# Gate depletion and the equivalent oxide thickness

**Beside the symbols.** A planar capacitor consists of an n-type semiconductor gate, an oxide of thickness $t_{ox}$ and a grounded p-type substrate, whose surface is the channel. The gate holds a density $N_p$ of active (ionised) donors, treated as a uniform continuous charge, and it is thicker than its space-charge layer. The oxide carries no current, and neither the oxide nor its interfaces hold charge. The problem is one-dimensional, and the voltage changes slowly enough for gate and substrate each to stay in equilibrium.

Charges and capacitances are per unit area, and $q$ is the positive elementary charge. Permittivities are absolute: $\varepsilon_{ox}$ for the oxide and $\varepsilon_p$ for the gate semiconductor. The gate charge is $Q$. The oxide field $E_{ox}$ is positive when it points from gate to channel, so that $Q=\varepsilon_{ox}E_{ox}$.

Three potential drops are counted in the same direction: $V_p$ from the neutral gate to the oxide, $V_{ox}=E_{ox}t_{ox}$ across the oxide, and $\psi_s$ from the channel surface to the neutral substrate. The flat-band voltage $V_{FB}$ is the gate voltage $V_G$ at which $Q=0$. The voltage shared by gate and oxide is then

$$U\equiv V_G-V_{FB}-\psi_s=V_{ox}+V_p .\tag{1}$$

The capacitance is the differential one, $C=dQ/dV_G$. The oxide alone has $C_{ox}=\varepsilon_{ox}/t_{ox}$, and the equivalent thickness belonging to $C$ is $t_{eq}=\varepsilon_{ox}/C$.

## 1. Beside "the gate depletes": how deep, and for which sign?

**Problem.** Use the depletion approximation: a layer of width $W$ next to the oxide contains no electrons, and the rest of the gate is neutral. Find $W$ and $V_p$ in terms of $Q$, and state the polarity for which they hold.

**Solution.** Let $x$ run towards the oxide, from the edge of the neutral region at $x=0$ to the interface at $x=W$. The charge density in the layer is $qN_p$ and the field vanishes at $x=0$. Gauss's law gives

$$E(x)=\frac{qN_p\,x}{\varepsilon_p}.$$

The interface holds no sheet charge, so the displacement is continuous across it: $\varepsilon_pE(W)=\varepsilon_{ox}E_{ox}$. Hence

$$W=\frac{Q}{qN_p}=\frac{\varepsilon_{ox}E_{ox}}{qN_p}.\tag{2}$$

The gate permittivity has dropped out, because $W$ is the depth that contains enough donors to supply $Q$. It returns in the potential drop:

$$V_p=\int_0^W E\,dx=\frac{qN_pW^2}{2\varepsilon_p}=\frac{Q^2}{2q\varepsilon_pN_p}.\tag{3}$$

Uncovered donors are positive, so (2) and (3) require $Q\ge 0$. This is the polarity that draws electrons into the channel. For $Q<0$ the n-type gate gathers electrons and has no depleted layer. A p-type gate is the mirror case: it depletes for $Q<0$, and the same formulas hold with the acceptor density and the magnitudes of charge, field and voltages.

The density in these formulas is that of the charged dopants. An electrically inactive dopant atom contributes nothing to Gauss's law and does not count towards $N_p$.

## 2. Beside "the added thickness": where did the factor 1/2 go?

**Problem.** Equation (3) contains a factor 1/2. Find the oxide thickness that is equivalent to the depleted layer (a) for a small change of charge and (b) for the total charge. Then (c) carry the result over to a different gate dielectric.

**Solution.** (a) An oxide slab of thickness $\Delta t$ needs the extra voltage $\Delta t\,dQ/\varepsilon_{ox}$ to take up $dQ$. The depleted layer needs $dV_p$, and (3) gives

$$\frac{dV_p}{dQ}=\frac{Q}{q\varepsilon_pN_p}=\frac{W}{\varepsilon_p}.$$

Equating the two voltages yields the gate-depletion correction:

$$\boxed{\;\Delta t=\frac{\varepsilon_{ox}}{\varepsilon_p}\,W=\frac{\varepsilon_{ox}^2E_{ox}}{q\,\varepsilon_pN_p}\;}\tag{4}$$

One factor $\varepsilon_{ox}$ converts the field into a charge. The other converts a depth of gate material into a depth of oxide. The permittivity in the denominator is the gate's; no property of the substrate has entered.

(b) Define a second thickness by $Q=\varepsilon_{ox}U/t_Q$. From (1) and (3),

$$t_Q=\frac{\varepsilon_{ox}}{Q}\left(\frac{Q}{C_{ox}}+\frac{Q^2}{2q\varepsilon_pN_p}\right)=t_{ox}+\frac{\Delta t}{2}.\tag{5}$$

The two corrections differ by a factor 2 because they locate different charges. An increment $dQ$ appears at the moving edge of the depleted layer, a distance $W$ from the oxide. The charge already stored fills the layer uniformly and has its centroid at $W/2$. The full $\Delta t$ therefore belongs in the capacitance, and $\Delta t/2$ in the ratio of charge to voltage.

(c) A dielectric of permittivity $\varepsilon_d$ and thickness $t_d$ drops the voltage $Qt_d/\varepsilon_d$. This equals the drop across an oxide of thickness $t_{ox}=t_d\,\varepsilon_{ox}/\varepsilon_d$. Equations (2) and (3) depend on the dielectric through $Q$ alone, so (4) holds with $E_{ox}$ read as $Q/\varepsilon_{ox}$. At equal gate charge, a change of dielectric leaves $\Delta t$ unchanged.

## 3. Beside the inverse square root: from field to gate voltage

**Problem.** Hold $\psi_s$ fixed and take $U\ge0$. Find $C$ as a function of $V_G$ and show that it agrees with (4). What error results if $U/t_{ox}$ is put for $E_{ox}$ in (4)?

**Solution.** The constants combine into one voltage,

$$V_0=\frac{q\varepsilon_pN_p}{C_{ox}^2}.$$

With $Q=C_{ox}V_{ox}$, equation (3) reads $V_p=V_{ox}^2/(2V_0)$, and (1) becomes a quadratic:

$$U=V_{ox}+\frac{V_{ox}^2}{2V_0}.\tag{6}$$

One root is negative and violates $Q\ge0$. The other vanishes at $U=0$, as it must:

$$V_{ox}=V_0\left(\sqrt{1+\frac{2U}{V_0}}-1\right).\tag{7}$$

At fixed $\psi_s$ we have $dU=dV_G$, so $C=C_{ox}\,dV_{ox}/dU$. Differentiating (7) gives

$$\boxed{\;\frac{C}{C_{ox}}=\left[1+\frac{2C_{ox}^2\,(V_G-V_{FB}-\psi_s)}{q\,\varepsilon_pN_p}\right]^{-1/2}\;}\tag{8}$$

To compare with (4), insert $E_{ox}=V_{ox}/t_{ox}$ there and use (7):

$$\frac{\Delta t}{t_{ox}}=\frac{V_{ox}}{V_0}=\sqrt{1+\frac{2U}{V_0}}-1.\tag{9}$$

Equation (8) is thus $C/C_{ox}=t_{ox}/(t_{ox}+\Delta t)$. The two boxed formulas describe the same series connection of oxide and depleted layer, once in terms of the field and once in terms of the voltage. The capacitance falls as $V_G$ rises because the edge at which charge is added moves away from the oxide.

Putting $U/t_{ox}$ for the field assigns the gate's share of the voltage to the oxide. By (6) and (9), it makes $\Delta t$ too large by the factor

$$\frac{U}{V_{ox}}=1+\frac{\Delta t}{2t_{ox}}.\tag{10}$$

At a given field, (4) does not contain $t_{ox}$. The relative correction $\Delta t/t_{ox}$ therefore grows as $1/t_{ox}$ when the oxide is thinned at constant field.

## 4. Beside "fixed channel potential": what has been left out?

**Problem.** Let $\psi_s$ vary, and define the channel capacitance $C_s=dQ/d\psi_s$. Find $t_{eq}$. Then suppose that $\psi_s=\psi_0+Q/C_s$ over some range of bias, with $\psi_0$ and $C_s$ constant. Which parameters can be obtained from the curve $C(V_G)$ in that range?

**Solution.** Differentiate $V_G=V_{FB}+V_{ox}+V_p+\psi_s$ with respect to $Q$ and multiply by $\varepsilon_{ox}$:

$$t_{eq}=t_{ox}+\Delta t+t_s,\qquad t_s=\frac{\varepsilon_{ox}}{C_s}.\tag{11}$$

Fixing $\psi_s$ means setting $t_s=0$: the channel takes up charge with no change of potential. Equation (4) needs no such premise, but (8) does. Inserting a bias-dependent $\psi_s$ into (8) gives the series capacitance of gate and oxide, and it still omits the term $t_s$ of (11).

With the linear law for $\psi_s$, the voltage balance is

$$V_G-V_{FB}-\psi_0=\frac{(t_{ox}+t_s)\,Q}{\varepsilon_{ox}}+\frac{Q^2}{2q\varepsilon_pN_p}.$$

Now square $t_{eq}=t_{ox}+t_s+\varepsilon_{ox}Q/(q\varepsilon_pN_p)$. The two terms that contain $Q$ are a constant multiple of the right-hand side above, so

$$t_{eq}^2=(t_{ox}+t_s)^2+S\,(V_G-V_{FB}-\psi_0),\qquad S=\frac{2\varepsilon_{ox}^2}{q\varepsilon_pN_p}.\tag{12}$$

A plot of $t_{eq}^2$ against $V_G$ is a straight line, and a line fixes two numbers. Its slope gives the product $\varepsilon_pN_p$, with no knowledge of $t_{ox}$, $t_s$ or $V_{FB}$.

Its height gives one combination of the thickness $t_{ox}+t_s$ and the offset $V_{FB}+\psi_0$, so the thickness follows once the offset is supplied separately. If the offset is taken too high by $\delta$, the squared thickness read from the line is too high by $S\delta$. Even with the correct offset, the line gives the sum $t_{ox}+t_s$ and does not separate its two parts.

## 5. Beside the sharp depletion edge: putting the electrons back

**Problem.** Drop the depletion approximation. Let the gate have a parabolic conduction band with effective density of states $N_c$, filled according to Fermi–Dirac statistics at temperature $T$ and at the local potential. The donors stay fully ionised, and holes are left out. Find what replaces (3), (4) and (6).

**Solution.** Use the normalised Fermi–Dirac integrals

$$\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{y^j\,dy}{1+e^{\,y-\eta}},$$

for which $d\mathcal F_j/d\eta=\mathcal F_{j-1}$. Write $V_T=k_BT/q$. In the neutral gate the reduced Fermi level $\eta=(E_F-E_c)/k_BT$, measured from the band edge $E_c$, is fixed by $N_c\mathcal F_{1/2}(\eta)=N_p$. Where the potential lies lower by $u$, the band edge lies higher by $qu$, and the electron density is

$$n(u)=N_c\,\mathcal F_{1/2}(\eta-u/V_T).$$

The field is $E=du/dx$, so Gauss's law becomes $\varepsilon_pE\,dE/du=q(N_p-n)$. Integrate from the neutral gate, where $u=0$ and $E=0$, to the interface, where $u=V_p$ and $\varepsilon_pE=Q$:

$$Q^2=2q\varepsilon_p\int_0^{V_p}\big[N_p-n(u)\big]\,du=2q\varepsilon_pN_p\,(V_p-V_1),\tag{13}$$

$$V_1=V_T\,\frac{\mathcal F_{3/2}(\eta)-\mathcal F_{3/2}(\eta-V_p/V_T)}{\mathcal F_{1/2}(\eta)}.\tag{14}$$

At a given charge, the gate drop thus exceeds (3) by $V_1$, and (6) is replaced by

$$U=V_{ox}+\frac{V_{ox}^2}{2V_0}+V_1.\tag{15}$$

Let $f=n(V_p)/N_p$ be the fraction of the electron density that remains at the interface. Differentiating the integral in (13) gives $Q\,dQ=q\varepsilon_pN_p(1-f)\,dV_p$. The added thickness $\Delta t_F=\varepsilon_{ox}\,dV_p/dQ$ of this model is therefore

$$\Delta t_F=\frac{\varepsilon_{ox}^2E_{ox}}{q\varepsilon_pN_p}\,\frac{1}{1-f}.\tag{16}$$

The function $\mathcal F_{1/2}$ is positive and increasing, so $0<f<1$ for $V_p>0$. At a given oxide field, (4) is consequently a lower bound on $\Delta t_F$, and it falls short by the fraction $f$ of $\Delta t_F$. The rounding of the depletion edge enters (16) through this one number.

## 6. Beside the two ends of the curve: flat band and strong depletion

**Problem.** Equation (4) vanishes at zero field. Find the limit of $\Delta t_F$ there. Then find the form of $C(V_G)$ at fixed $\psi_s$ when the interface is emptied of electrons.

**Solution.** For $u\ll V_T$, expand the density to first order:

$$N_p-n=\frac{\varepsilon_p\,u}{q\lambda^2},\qquad \lambda^2=\frac{\varepsilon_pV_T}{qN_p}\,\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{-1/2}(\eta)}.$$

Here $\lambda$ is the screening length of the gate. The integral in (13) then gives $Q=\varepsilon_pV_p/\lambda$, so that

$$\Delta t_F\to\frac{\varepsilon_{ox}}{\varepsilon_p}\,\lambda\qquad(E_{ox}\to0).\tag{17}$$

In (16), the field and $1-f$ vanish together. A finite thickness remains because even a small charge is spread over the screening length.

For the other end, the definition of $\mathcal F_j$ gives $\mathcal F_j(z)<e^z$, and hence

$$f<\frac{N_c}{N_p}\,\exp\!\left(\eta-\frac{V_p}{V_T}\right).$$

Once $V_p$ exceeds $\eta V_T$, this bound and the second term in the numerator of (14) die away exponentially. Equation (16) then tends to (4), while $V_1$ tends to the constant

$$V_\infty=V_T\,\frac{\mathcal F_{3/2}(\eta)}{\mathcal F_{1/2}(\eta)}.\tag{18}$$

In this limit (15) is (6) with $U-V_\infty$ in place of $U$. The curve (8) keeps its shape and moves to higher gate voltage by $V_\infty$, so the slope $S$ in (12) is unchanged.

For a non-degenerate gate, both integrals in (18) tend to $e^\eta$ and $V_\infty\to V_T$. For a strongly degenerate gate, $\mathcal F_j\to\eta^{j+1}/\Gamma(j+2)$ and $V_\infty\to 2(E_F-E_c)/(5q)$.

## 7. Beside the numbers: a poly-SiGe gate on thin SiO₂

**Problem.** An n-type poly-SiGe gate with 10²⁰ cm⁻³ of active donors lies on 2 nm of SiO₂. Model it as the uniform gate above, with assumed relative permittivities of 13 for the gate and 3.9 for the oxide. All results are those of this model, and no measured properties of the two materials are implied. At fixed $\psi_s$, find the correction and the capacitance for $U$ = 1.0 V and for neighbouring biases. What doping is needed to keep the correction at or below 0.1 nm at the same oxide field?

**Solution.** The oxide capacitance is $C_{ox}$ = 1.73 µF/cm², and the voltage scale is $V_0$ = 6.19 V. By (7) the oxide takes 0.930 V, which leaves $V_p$ = 69.9 mV for the gate. The field is $E_{ox}$ = 4.65 MV/cm, and (2) gives $W$ = 1.00 nm.

Equation (4) then gives $\Delta t$ = 0.301 nm, so $t_{eq}$ = 2.30 nm. Equation (8) gives $C/C_{ox}$ = 0.869. The same steps at other biases yield:

| $U$ (V) | $E_{ox}$ (MV/cm) | $W$ (nm) | $\Delta t$ (nm) | $C/C_{ox}$ |
|---|---|---|---|---|
| 0.5 | 2.41 | 0.519 | 0.156 | 0.928 |
| 1.0 | 4.65 | 1.00 | 0.301 | 0.869 |
| 1.5 | 6.76 | 1.46 | 0.437 | 0.821 |
| 2.0 | 8.76 | 1.89 | 0.566 | 0.779 |

At $U$ = 1.0 V the capacitance lies 13.1 % below $C_{ox}$. The stored charge is governed by $t_Q$ = 2.15 nm from (5), and it lies 6.99 % below $C_{ox}U$. Using $U/t_{ox}$ as the field would have given a correction of 0.323 nm, in agreement with (10).

The germanium content enters this model through $\varepsilon_p$, $N_p$ and $V_{FB}$. At a given $U$, two gate alloys with the same product $\varepsilon_pN_p$ have the same correction.

At fixed field, $\Delta t$ is proportional to $1/N_p$. A correction of at most 0.1 nm at 4.65 MV/cm therefore requires at least 3.01 × 10²⁰ cm⁻³ of active donors. Since (4) is a lower bound on (16), this remains a necessary condition when the electrons are kept, but it is then no longer sufficient.

## 8. Beside the same numbers: is this gate empty at the interface?

**Problem.** Repeat the calculation with the electrons kept, at $T$ = 300 K and with an assumed $N_c$ = 3 × 10¹⁹ cm⁻³. Compare with Problem 7, and find the doping that the slope in (12) would return from the resulting curve.

**Solution.** Neutrality gives $\eta$ = 2.33, so the Fermi level lies 60.3 meV above the band edge. The gate drop of 69.9 mV found in Problem 7 exceeds $\eta V_T$ by less than $V_T$, so we retain $f$ and the full expression (14).

By (13), $V_{ox}=\sqrt{2V_0(V_p-V_1)}$. Equation (1) becomes

$$U=V_p+\sqrt{2V_0\,\big[V_p-V_1(V_p)\big]}.$$

The right-hand side rises monotonically with $V_p$, so there is one root for each $U>0$. Equation (16) then gives $\Delta t_F$, and $C/C_{ox}=t_{ox}/(t_{ox}+\Delta t_F)$ at fixed $\psi_s$.

| $U$ (V) | $V_p$ (mV) | $V_1$ (mV) | $f$ | $\Delta t_F$ (nm) | $C/C_{ox}$ |
|---|---|---|---|---|---|
| 0.5 | 46.1 | 29.5 | 0.35 | 0.225 | 0.899 |
| 1.0 | 104 | 38.8 | 0.053 | 0.306 | 0.867 |
| 1.5 | 181 | 40.2 | 0.0028 | 0.428 | 0.824 |
| 2.0 | 279 | 40.2 | 6.2 × 10⁻⁵ | 0.556 | 0.782 |

At flat band, the screening length $\lambda$ = 0.622 nm leaves an added thickness of 0.187 nm by (17). In strong depletion, the shift (18) is $V_\infty$ = 40.2 mV.

The two tables compare the models at equal voltage, where the electrons have two opposing effects. The extra drop $V_1$ lowers the oxide field, and with it the thickness. The factor $1/(1-f)$ raises the thickness. The second effect wins in the first row, and the first effect wins in the last two rows. This is consistent with the lower bound of Problem 5, which compares the models at equal field.

The added thickness is plotted against $U$ for $t_{ox}$ = 2 nm and $N_p$ = 10²⁰ cm⁻³, with the curve showing $\Delta t$ from (9) and the points showing $\Delta t_F$ at 300 K, at flat band and at the four tabulated biases. The curve starts from zero, whereas the points start from the 0.187 nm set by the screening length. The two nearly meet at $U$ = 1.0 V, and at the higher biases the points lie slightly below the curve.

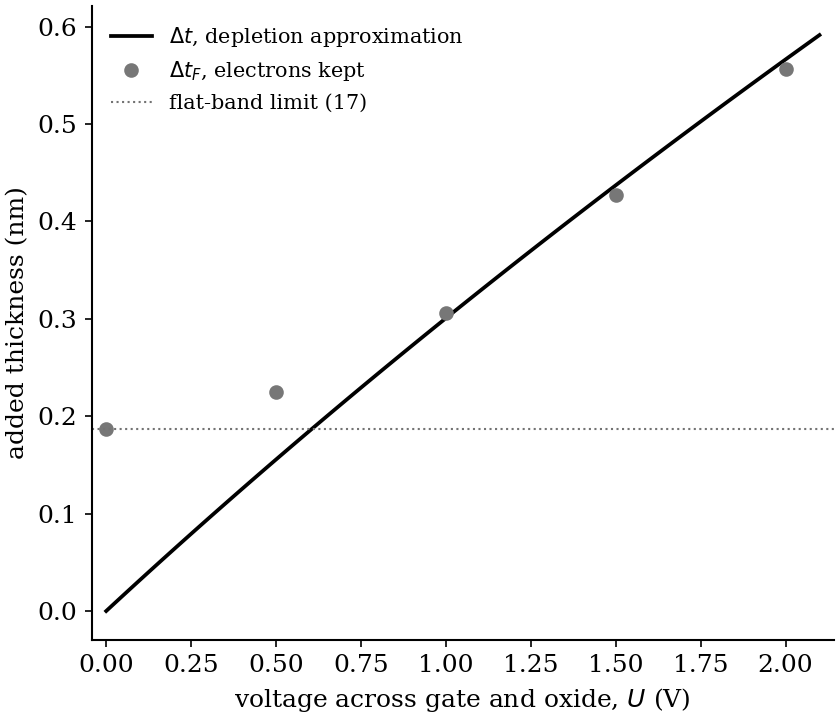

Taking $S$ as the difference quotient of $t_{eq}^2$ between the first two rows returns an apparent doping of 1.76 × 10²⁰ cm⁻³. It is too high because the fall of $f$ with bias flattens the curve. The last two rows return 1.01 × 10²⁰ cm⁻³, which differs from the value put in by 0.90 %. Extrapolating the strong-depletion line to $U=0$ without allowing for $V_\infty$ gives a thickness of $t_{ox}\sqrt{1-2V_\infty/V_0}$ = 1.987 nm in place of 2 nm.

At $U$ = 1.0 V the two effects nearly cancel. The model poly-SiGe gate adds 0.301 nm to the 2 nm oxide in the depletion approximation and 0.306 nm with its electrons kept, and the capacitance is 0.869 or 0.867 of $C_{ox}$, respectively.